**Directional e_g superexchange (Kugel–Khomskii model) and its S = 2 form for LaMnO₃**

**1. Premises and conventions**

- Cubic lattice of transition-metal sites; bonds run along g = x, y, z.
- One fermion per site in the two e_g orbitals. It is a hole for d⁹ and an electron for d⁴. Its spin is s = 1/2.
- Hopping runs through the ligand pσ orbital on the bond. On a z bond, pσ is unchanged by a quarter turn about z, while x²−y² changes sign. So x²−y² has no matrix element with pσ, and hopping connects 3z²−r² to 3z²−r², with amplitude −t. Cubic symmetry gives the same for x and y.
- t is small against the excitation energies; second order in t is kept.
- Bond exchange is written +J Sᵢ·Sⱼ, so J > 0 is antiferromagnetic (AF) and J < 0 ferromagnetic (FM). Spins are in units of ħ.

**2. Orbital operators**

For a bond along g call ζ the orbital 3g²−r² and ξ the e_g orbital orthogonal to it. Define τ = −1/2 for ζ and τ = +1/2 for ξ. The projector on ζ is n = 1/2 − τ.

The functions 3z²−r² and √3(x²−y²) have equal norm. From

2x²−y²−z² = −(1/2)(2z²−x²−y²) + (3/2)(x²−y²)

follows, for normalised orbitals,

|3x²−r²⟩ = −(1/2)|3z²−r²⟩ + (√3/2)|x²−y²⟩,

and for y the second sign is reversed. In the basis (x²−y², 3z²−r²), with Pauli matrices σ, the projectors give

τ^z = σ_z/2
τ^x = −σ_z/4 + (√3/4)σ_x
τ^y = −σ_z/4 − (√3/4)σ_x

These are related by pseudospin rotations through 2π/3, and τ^x + τ^y + τ^z = 0. Hence n^x + n^y + n^z = 3/2.

**3. Spin 1/2, no Hund coupling**

Every doubly occupied site costs U. Then H = −(1/U) P H_t² P, with H_t the hopping and P the projector on one fermion per site. Take the orbital cases in turn.

- ζζ: the Pauli principle blocks the triplet. The singlet (|↑↓⟩ − |↓↑⟩)/√2 reaches each of the two doubly occupied states with amplitude of modulus √2 t. Its energy is −2·2t²/U = −4t²/U. Both spin states are covered by (4t²/U)(sᵢ·sⱼ − 1/4).
- ζξ: the ζ fermion hops over and must itself return, since ξ does not hop. Energy −t²/U for any spins.
- ξξ: no hopping, energy 0.

With Q = nᵢ(1−nⱼ) + (1−nᵢ)nⱼ = nᵢ + nⱼ − 2nᵢnⱼ,

H = (t²/U)[(4sᵢ·sⱼ − 1)nᵢnⱼ − Q]
 = (t²/U)[4sᵢ·sⱼ nᵢnⱼ + (1−nᵢ)(1−nⱼ) − 1].

Inserting n = 1/2 − τ:

**H = (t²/U)[4 sᵢ·sⱼ (τᵢ − 1/2)(τⱼ − 1/2) + (τᵢ + 1/2)(τⱼ + 1/2) − 1]**

where τ means τ^g for the bond along g.

**4. Extension to S = 2**

Further premises for d⁴: the e_g electron sits on a t₂g³ core of spin 3/2, and the core electrons do not hop. The spin part of the site energy is −J_H S(S+1), with J_H > 0. The d⁴ ground state has S = 2, and the S = 1 state lies 4J_H higher. Take t²/E₅ ≪ 4J_H, so that S = 2 is kept on each site.

A hop creates d³ (spin 3/2) and d⁵ (spin 5/2 or 3/2), at energies E₅ and E₃. Their difference is

E₃ − E₅ = J_H(35/4 − 15/4) = 5J_H.

Within S = 2 the Wigner–Eckart theorem gives s = S/4 for the e_g spin: in the stretched state s has projection 1/2 and S has projection 2.

*ζξ.* The arriving spin sᵢ couples to Sⱼ. The product sᵢ·Sⱼ is 1 for total spin 5/2 and −3/2 for 3/2. The projector on 5/2 is therefore (2sᵢ·Sⱼ + 3)/5. Replacing sᵢ by Sᵢ/4 gives the weights

w(5/2) = (Sᵢ·Sⱼ + 6)/10, w(3/2) = (4 − Sᵢ·Sⱼ)/10.

*ζζ.* The pair on one site is an e_g singlet, so d⁵ has spin 3/2. Two fermions in one orbital give squared norm 2 times the singlet weight:

2(1/4 − sᵢ·sⱼ) → (4 − Sᵢ·Sⱼ)/8.

Two hopping directions double this to (4 − Sᵢ·Sⱼ)/4. Together:

**H = −t² { Q [(Sᵢ·Sⱼ + 6)/(10E₅) + (4 − Sᵢ·Sⱼ)/(10E₃)] + nᵢnⱼ (4 − Sᵢ·Sⱼ)/(4E₃) }**

In the formal limit E₃ = E₅ = U, with S = 2 still imposed, this becomes the form of section 3 with 4sᵢ·sⱼ replaced by Sᵢ·Sⱼ/4.

**5. Classical energy**

Use product states. Let K = t²/E₅ and δ = 1 − E₅/E₃, so 0 < δ < 1. Orbitals form a checkerboard with sublattices A and B, equal orbitals included. All bonds along one axis share one spin angle, ⟨Sᵢ·Sⱼ⟩ = 4γ_g. The energy is linear in each γ_g, so its minimum lies at γ_g = ±1. This leaves the patterns F (all bonds FM), A (AF along one axis), C (AF along two) and G (AF along three).

The energy is also linear in the pseudospin vector of each sublattice separately. A minimum therefore exists with vectors of full length in the plane of the τ^g, which means real orbitals:

|θ⟩ = cos(θ/2)|3z²−r²⟩ + sin(θ/2)|x²−y²⟩.

Let a_g and b_g be the means of n^g on A and B:

n^z = (1 + cos θ)/2, n^x = (1 + cos(θ + 2π/3))/2, n^y = (1 + cos(θ − 2π/3))/2.

Setting Sᵢ·Sⱼ = ±4 in H gives, in units of K,

FM bond: −(a+b) + 2ab
AF bond: −(a+b) + δ[(4/5)(a+b) + (2/5)ab]

There are three bonds per site, one along each axis, and Σ(a_g + b_g) = 3. Also

N = Σ a_g b_g = 3/4 + (3/8)cos(θ_A − θ_B) ≥ 3/8.

**F:** E = −3 + 2N, minimum E_F = −9/4.

**G:** E = −3 + δ(12/5 + 2N/5), minimum E_G = −3 + (12/5 + 3/20)δ.

**C, FM along z:** write a, b for a_z, b_z. With N ≥ 3/8,

E ≥ −3 + 2ab(1 − δ/5) + δ[12/5 + 3/20 − (4/5)(a+b)].

The bound is bilinear, so its minimum over 0 ≤ a, b ≤ 1 lies at a corner. The corner a = 0, b = 1 is lowest. It is reached by x²−y² alternating with 3z²−r², for which N = 3/8. Thus E_C = −3 + 7δ/4.

**A, AF along z:** E = −3 + 2(N − ab) + δ[(4/5)(a+b) + (2/5)ab].

Set θ_A = s + d, θ_B = s − d, u = cos s, v = cos d. Then a + b = 1 + uv, ab = (u+v)²/4 and N = 3/8 + 3v²/4. The coefficient of u² is −1/2 + δ/10 < 0, so the minimum has u = ±1. Reversing both u and v leaves the orbitals unchanged; take u = 1. The orbitals are then θ_A = θ, θ_B = −θ, and with c = cos θ

E = −3 + (c − 1/2)² + δ[(4/5)(1+c) + (1+c)²/10].

Setting dE/dc = 0:

**cos θ = 5(1 − δ)/(10 + δ)**
**E_A = −11/4 + 9δ/10 − (1−δ)²/(4 + 2δ/5)**

The second derivative is positive, so this is the minimum.

**6. Selection by Hund coupling**

At δ = 0, E_G = −3 for any orbitals. The A pattern also reaches −3, with c = 1/2: the orbitals y²−z² and z²−x² alternate. The formal limit is thus degenerate.

For δ > 0, the trial value c = 1/2 gives E_A ≤ −3 + (6/5 + 9/40)δ. This lies below E_C, and E_C lies below E_G. Against F: E_A rises with δ, since dE_A/dδ = (4/5)(1+c) + (1+c)²/10 > 0. It starts at −3 < −9/4 and ends above −9/4 at δ = 1. There is one crossing, at δ_c = 0.598.

For 0 < δ < δ_c the classical minimum is therefore A-type spin order with alternating orbitals ±θ.

Which spin pattern has the lowest energy at a given δ? The plot shows the minimum energies per site of the four patterns, in units of K, with the orbitals optimised for each pattern. A, C and G start together at −3, but A rises most slowly and stays lowest until it meets the constant energy of F at δ_c = 0.598.

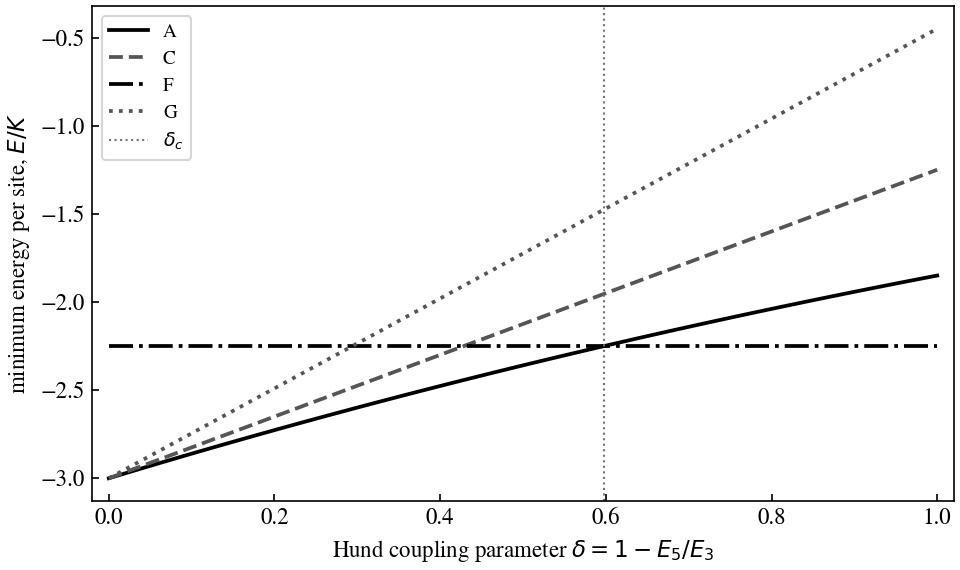

**7. Numerical illustration: S = 2 model of LaMnO₃**

Assumed model parameters: t = 0.4 eV, E₅ = 4 eV, J_H = 0.5 eV. Then

E₃ = E₅ + 5J_H = 6.50 eV, K = 40.0 meV, δ = 0.385.

This δ is below δ_c. The orbital angle follows from cos θ = 0.296, so θ = ±72.8°.

Energies per site in units of K:

A: −2.50
C: −2.33
F: −2.25
G: −2.02

The coefficient of Sᵢ·Sⱼ in H is

J_g = K[(1−δ)a_g b_g/4 − δQ_g/10], Q_g = a_g + b_g − 2a_g b_g.

In the plane: a_x b_x = (c − 1/2)²/4 = 0.0104 and Q_x = 1 − c/2 − 2a_x b_x = 0.831; the y bonds give the same values.
Along z: a_z b_z = (1+c)²/4 = 0.420 and Q_z = 1 + c − 2a_z b_z = 0.456.

**J_x = J_y = −1.21 meV, J_z = 1.88 meV**

The in-plane exchange is ferromagnetic and the exchange along z antiferromagnetic, as A-type order requires.